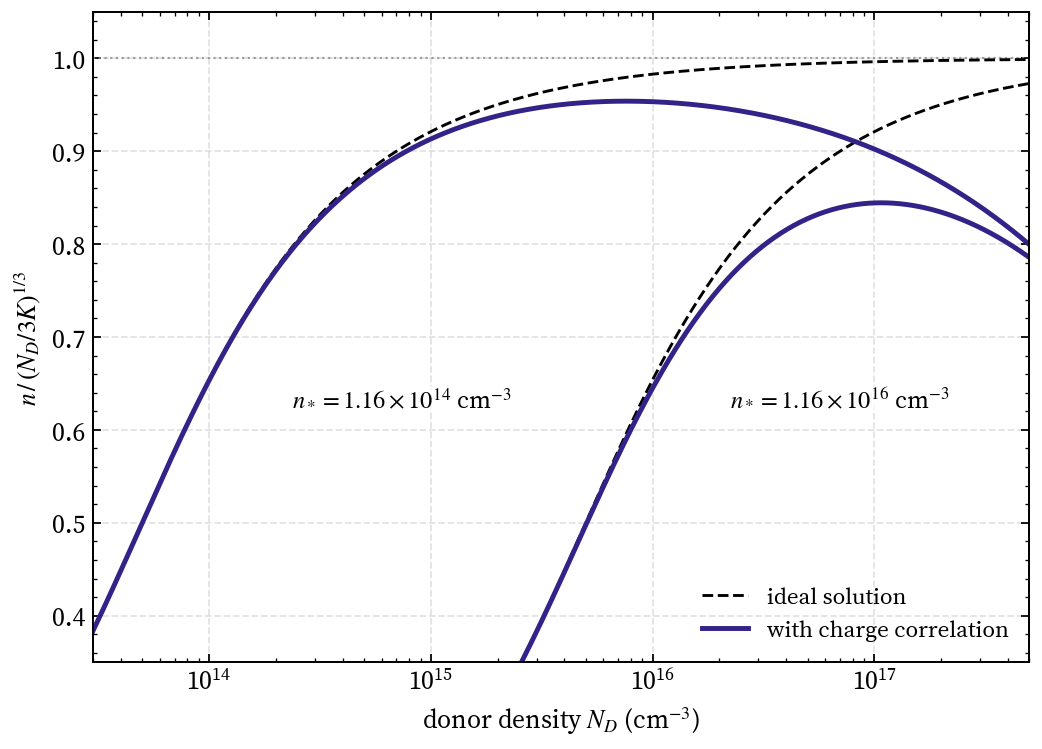

This plot divides a quantity by the power law it is expected to follow. Here the quantity is the free-electron density $n$ in a model semiconductor at 1400 K, with donor density $N_D$. Vacancies of charge $-3e$ take up electrons, and their density is $Kn^3$ in an ideal solution. When they balance nearly all the donor charge, $n\simeq(N_D/3K)^{1/3}$, the dotted line at 1. Each pair of curves is labelled by $n_*=(3K)^{-1/2}$, the electron density at which ideal vacancies hold as many electrons as remain free.

**1. Turn slope into exponent.** If locally $n\propto N_D^p$, the plotted ratio varies as $N_D^{p-1/3}$. A rising curve means $p>1/3$, a falling one $p<1/3$. Follow the left-hand solid curve from $10^{17}$ to $5\times10^{17}\ \mathrm{cm^{-3}}$: it drops from about 0.90 to 0.80, so

$$p\simeq\frac13+\frac{\ln(0.80/0.90)}{\ln5}\simeq0.26.$$

The electron density is still growing there, by a factor of about 1.5. At the top of each solid curve $p$ is exactly $1/3$, but only in passing.

**2. Compare shapes.** Slide the left dashed curve two decades to the right and it lands on the other: $N_D/n_*$ alone fixes the ideal ratio. The solid curves fail this test. Attraction between unlike charges favours more vacancies, and its strength depends on the actual density of charges, not on $N_D/n_*$.

**3. Find what sets the peak.** Near the dotted line, two small shortfalls add:

- incomplete compensation, proportional to $(n_*/N_D)^{2/3}$;
- charge correlation, proportional to $N_D^{1/2}$ at fixed temperature and permittivity.

The peak lies where the decrease of the first cancels the increase of the second. Setting the derivative of their sum to zero gives $N_D^{7/6}\propto n_*^{2/3}$, hence

$$N_{\rm peak}\propto n_*^{4/7}.$$

For the two cases drawn, $n_*$ differs by a factor of 100, so the peaks should lie a factor $100^{4/7}\simeq14$ apart. Read both positions on the logarithmic axis and check.

**4. Use it on a new case.** Let $n_*=1.16\times10^{15}\ \mathrm{cm^{-3}}$, with temperature and permittivity unchanged. Where does the solid curve peak?

Take your reading for the left-hand peak and multiply by $10^{4/7}\simeq3.7$. You should land a little below $3\times10^{16}\ \mathrm{cm^{-3}}$. The ideal curve needs no new calculation: shift either dashed curve by one decade.

The correlation used here is a linear screening estimate, which becomes rough towards the right edge, and binding of donors to vacancies is left out. Strong binding would lower $n$ further and could move the peak.